\section*{Getting a ternary diffusivity matrix from two small-step couples}

\textbf{Question.} I have two diffusion couples in a model Cu-Ni-Mn wiring alloy. Both are centred on the same mean composition, with small steps in Ni and Mn. From the profiles I can integrate how much Ni and Mn has crossed the Matano plane. I was told that these amounts give the \emph{square root} of the diffusivity matrix, and that squaring it gives the matrix itself. Why does a square root appear, why must the couples share a mean composition, and how do I get from my four areas to four diffusivities?

\bigskip
\textbf{Answer.} Six short problems lead there, each solved before the next begins.

\subsection*{Premises and conventions}

Temperature and pressure are uniform, and the partial molar volumes are equal and constant. Component 1 is Ni, 2 is Mn, and Cu is the dependent component 3. The column $C=(C_1,C_2)^T$ holds mole fractions. Fluxes are taken in the volume-fixed frame and multiplied by the molar volume $V_m$, so $J$ is a velocity and an amount crossing a plane is a length. Dividing that length by $V_m$ gives moles per area. The flux law and the balance are
\begin{equation}
J=-D\,\frac{\partial C}{\partial x},\qquad
\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}.
\label{eq:law}
\end{equation}
The couple starts with $C_L$ at $x<0$ and $C_R$ at $x>0$, and its ends keep these compositions. I write
\begin{equation}
\Delta C=C_L-C_R,\qquad \bar C=\tfrac12(C_L+C_R),
\end{equation}
and count an amount $S$ as positive when it crosses $x=0$ towards $+x$. Until Problem 5, $D$ is constant.

\subsection*{Problem 1: Does $D$ have a usable square root?}

\emph{Show that the eigenvalues of $D$ are real and positive in a stable alloy.}

\textbf{Solution.} In the chosen frame the three fluxes add up to zero, so the independent potentials are $\tilde\mu_i=\mu_i-\mu_3$. Per mole of alloy, temperature times the entropy production rate is $-\sum_i J_i\,\partial\tilde\mu_i/\partial x$. The linear law is $J=-L\,\partial\tilde\mu/\partial x$. Here $L$ is symmetric by Onsager's theorem, and it is positive definite if every nonzero force dissipates.

Since $\tilde\mu_i=\partial g/\partial C_i$ for the molar Gibbs energy $g$, the matrix $G_{ij}=\partial\tilde\mu_i/\partial C_j$ is the Hessian of $g$. It is symmetric, and I take the alloy to be stable in the sense that $G$ is positive definite. The chain rule then gives
\begin{equation}
D=LG,\qquad G^{1/2}\,D\,G^{-1/2}=G^{1/2}\,L\,G^{1/2}.
\end{equation}
The last matrix is symmetric and positive definite. As $D$ is similar to it, $D$ can be diagonalised and has positive eigenvalues $\lambda_k$, even though $D$ itself need not be symmetric.

With the projectors $P_k$ onto the eigenspaces, $D=\sum_k\lambda_kP_k$. Define
\begin{equation}
r=D^{1/2}=\sum_k\sqrt{\lambda_k}\,P_k .
\end{equation}
Because $P_jP_k=0$ for $j\neq k$ and $P_k^2=P_k$, this gives $rr=D$. All eigenvalues of $r$ are positive, so $r^{-1}$ exists.

\subsection*{Problem 2: What is the gradient at the Matano plane?}

\emph{Solve the couple and find the slope of the profiles at $x=0$.}

\textbf{Solution.} Multiply the diffusion equation by $P_k$. The part $P_kC$ obeys a scalar diffusion equation with diffusivity $\lambda_k$, so
\begin{equation}
P_kC=P_k\bar C-\frac12\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\lambda_kt}}\right)P_k\Delta C .
\end{equation}
Adding the parts gives
\begin{equation}
C(x,t)=\bar C-\frac12\,\mathrm{erf}\!\left(\frac{x}{2\sqrt t}\,r^{-1}\right)\Delta C ,
\label{eq:profile}
\end{equation}
where the error function of a matrix acts on its eigenvalues. This is where the root enters: the width of each mode is proportional to $\sqrt{\lambda_k}$.

The profiles are odd about $\bar C$, so the gain on the right of $x=0$ equals the loss on the left for each component. That balance defines the Matano plane, which therefore lies at $x=0$. The error function has slope $2/\sqrt\pi$ at the origin, hence
\begin{equation}
\left.\frac{\partial C}{\partial x}\right|_{0}=-\frac{1}{2\sqrt{\pi t}}\;r^{-1}\Delta C .
\label{eq:grad}
\end{equation}

\subsection*{Problem 3: How much has crossed?}

\emph{Find the amounts $S$ that have crossed the Matano plane by time $t$, and relate them to measured profiles.}

\textbf{Solution.} Insert \eqref{eq:grad} into the flux law. Since $Dr^{-1}=r$,
\begin{equation}
J(0,t)=\frac{1}{2\sqrt{\pi t}}\;r\,\Delta C .
\label{eq:flux}
\end{equation}
Integration from time zero gives
\begin{equation}
S=\int_0^tJ(0,t')\,dt'=\sqrt{\frac{t}{\pi}}\;r\,\Delta C .
\label{eq:S}
\end{equation}
By conservation the same quantity is an area under the profile,
\begin{equation}
S=\int_0^\infty\left(C-C_R\right)dx .
\label{eq:area}
\end{equation}
So the areas are linear in $r$, while the slopes are linear in $r^{-1}$.

\subsection*{Problem 4: Can the ternary root be written without eigenvectors?}

\emph{Express $r$ through $D$, its trace and its determinant.}

\textbf{Solution.} The Cayley--Hamilton theorem for the $2\times2$ matrix $r$ reads
\begin{equation}
r^2-(\mathrm{tr}\,r)\,r+(\det r)\,I=0 .
\end{equation}
Here $r^2=D$. Since $r$ has positive eigenvalues, $\det r=+\sqrt{\det D}$. Taking the trace of the theorem gives $(\mathrm{tr}\,r)^2=\mathrm{tr}\,D+2\det r$, and $\mathrm{tr}\,r$ is positive as well. Therefore
\begin{equation}
r=\frac{D+\sqrt{\det D}\;I}{\sqrt{\mathrm{tr}\,D+2\sqrt{\det D}}} .
\label{eq:root}
\end{equation}
The derivation used nothing about $r$ except $r^2=D$ and positive eigenvalues, so there is one such root and no other.

\subsection*{Problem 5: Why two couples, and why one mean composition?}

\emph{Invert \eqref{eq:S} for $r$. Then let $D$ vary smoothly with composition and find what the common mean achieves.}

\textbf{Solution.} One couple supplies two equations for the four entries of $r$. Take couples A and B, annealed for the same time, and place their columns side by side:
\begin{equation}
\mathbf S=\left(S_A\;\;S_B\right),\qquad
\mathbf\Delta=\left(\Delta C_A\;\;\Delta C_B\right).
\end{equation}
If the two steps are not parallel, $\mathbf\Delta$ has an inverse and
\begin{equation}
r=\sqrt{\frac{\pi}{t}}\;\mathbf S\,\mathbf\Delta^{-1},\qquad D=r\,r .
\label{eq:invert}
\end{equation}

Now let $D=D(C)$. Hold $\bar C$ fixed and regard $S$ as a function of $\Delta C$. If $C(x,t)$ solves the diffusion equation, so does its mirror image $C(-x,t)$. The mirror image belongs to the step $-\Delta C$, and its flux through $x=0$ has the opposite sign. Hence
\begin{equation}
S(-\Delta C)=-S(\Delta C).
\end{equation}
If $S$ can be expanded in powers of the step, every even power is missing. The linear term comes from the equation linearised about $\bar C$, which is the constant-$D$ problem with $D(\bar C)$. So
\begin{equation}
S=\sqrt{\frac{t}{\pi}}\;r(\bar C)\,\Delta C+O(\Delta C^3).
\end{equation}
This answers your second question. With a common $\bar C$, both columns of $\mathbf S$ contain the same matrix $r(\bar C)$, and the first correction is cubic in the step. With different means, the two columns would belong to two different matrices, and \eqref{eq:invert} would mix them.

\subsection*{Problem 6: The Cu-Ni-Mn couples}

\emph{Two couples of the model alloy are annealed for 200000 s. The end compositions (mole fractions, balance Cu) and the areas \eqref{eq:area} are made-up readings, listed below. Find $r$ and $D$ at the mean composition. Predict the slopes in couple A, and the fate of Mn in a couple that starts with a step in Ni alone.}

\begin{center}
\begin{tabular}{lcc}
 & Couple A & Couple B\\ \hline
Ni, left / right & 0.23 / 0.17 & 0.19 / 0.21\\
Mn, left / right & 0.11 / 0.09 & 0.13 / 0.07\\
$S_{\mathrm{Ni}}$ ($\mu$m) & 0.84 & −0.48\\
$S_{\mathrm{Mn}}$ ($\mu$m) & 0.26 & 1.58
\end{tabular}
\end{center}

\textbf{Solution.} I treat the steps as small enough to drop the cubic term. Both couples have the mean composition 0.20 Ni and 0.10 Mn. The step matrix, with Ni in the first row and Mn in the second, is
\begin{equation}
\mathbf\Delta=\begin{pmatrix}
0.06 & -0.02\\
0.02 & 0.06
\end{pmatrix}.
\end{equation}
Its columns are not parallel, so \eqref{eq:invert} applies:
\begin{equation}
r=\begin{pmatrix}
59.4 & -11.9\\
-15.9 & 99.1
\end{pmatrix}\ \mathrm{nm\,s^{-1/2}} .
\end{equation}
Its trace and determinant are positive, and the product of its off-diagonal entries is positive too. The eigenvalues are therefore real and positive, as Problem 1 requires. The matrix product $rr$ gives
\begin{equation}
D=\begin{pmatrix}
3.72 & -1.88\\
-2.51 & 10.0
\end{pmatrix}\times10^{-15}\ \mathrm{m^2\,s^{-1}} .
\end{equation}
Do not square entry by entry. Multiplying out gives $D_{12}=r_{12}(r_{11}+r_{22})$, which keeps the sign of $r_{12}$ here, whereas $r_{12}^2$ would lose it.

\emph{Check with the closed root.} From this $D$, $\sqrt{\det D}$ is 5.70 in the same unit of $10^{-15}\ \mathrm{m^2\,s^{-1}}$. The denominator of \eqref{eq:root} is 159 $\mathrm{nm\,s^{-1/2}}$, which equals $r_{11}+r_{22}$. Formula \eqref{eq:root} then returns the measured $r$.

\emph{Slopes in couple A.} Equation \eqref{eq:grad} predicts magnitudes of 0.684 per mm for the Ni fraction and 0.237 per mm for the Mn fraction at the Matano plane. Both fractions fall towards $+x$. These slopes were not used to find $r$, so reading them from the profiles tests the analysis.

\emph{A step in Ni alone.} Keep the mean composition, the anneal and the Ni step of couple A, but start with uniform Mn. Equation \eqref{eq:S} gives
\begin{equation}
S_{\mathrm{Mn}}=\sqrt{\frac{t}{\pi}}\;r_{21}\,\Delta C_{\mathrm{Ni}} ,
\end{equation}
which is −0.240 $\mu$m. The negative sign means that Mn has moved into the Ni-rich left half, although its own fraction was uniform at the start.

To stop this crossing, give Mn a step of its own. The second row of \eqref{eq:flux} vanishes when
\begin{equation}
\Delta C_{\mathrm{Mn}}=-\frac{r_{21}}{r_{22}}\,\Delta C_{\mathrm{Ni}} .
\end{equation}
For the same Ni step this is 0.00960, with the left half richer in Mn. The condition does not contain $t$, so in this couple the Mn flux through the Matano plane stays zero throughout the anneal, as long as the premises hold.

Compare the Mn profiles without and with this balancing Mn step, computed from \eqref{eq:profile} after 200000 s for the same mean composition and the same Ni step of 0.06. With the Ni step alone, Mn piles up to the left of the Matano plane and is depleted to the right. With the balancing step, the Mn gained just to the right of the plane is offset by a dip below the right-hand end composition farther out, so no net Mn has crossed even though the profile slopes at the plane.

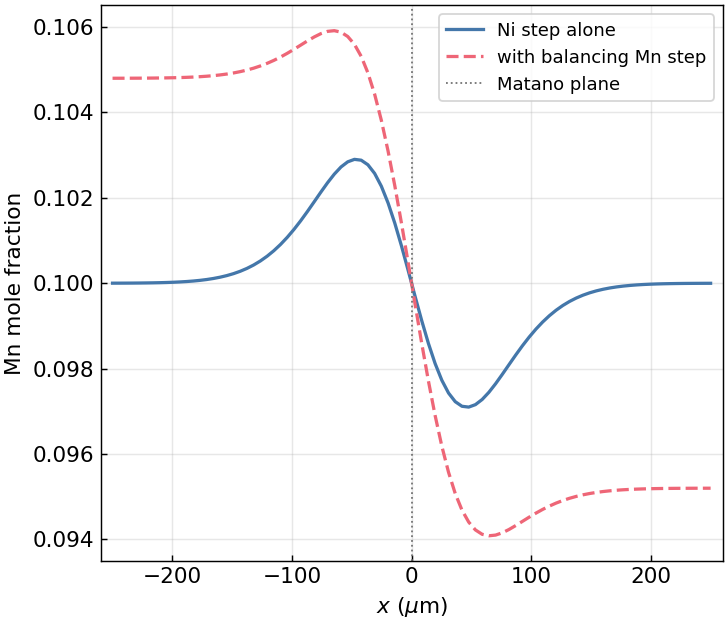

So your four areas determine $r$ by one matrix inversion, and one matrix multiplication turns $r$ into the four diffusivities of the model alloy at the shared mean composition.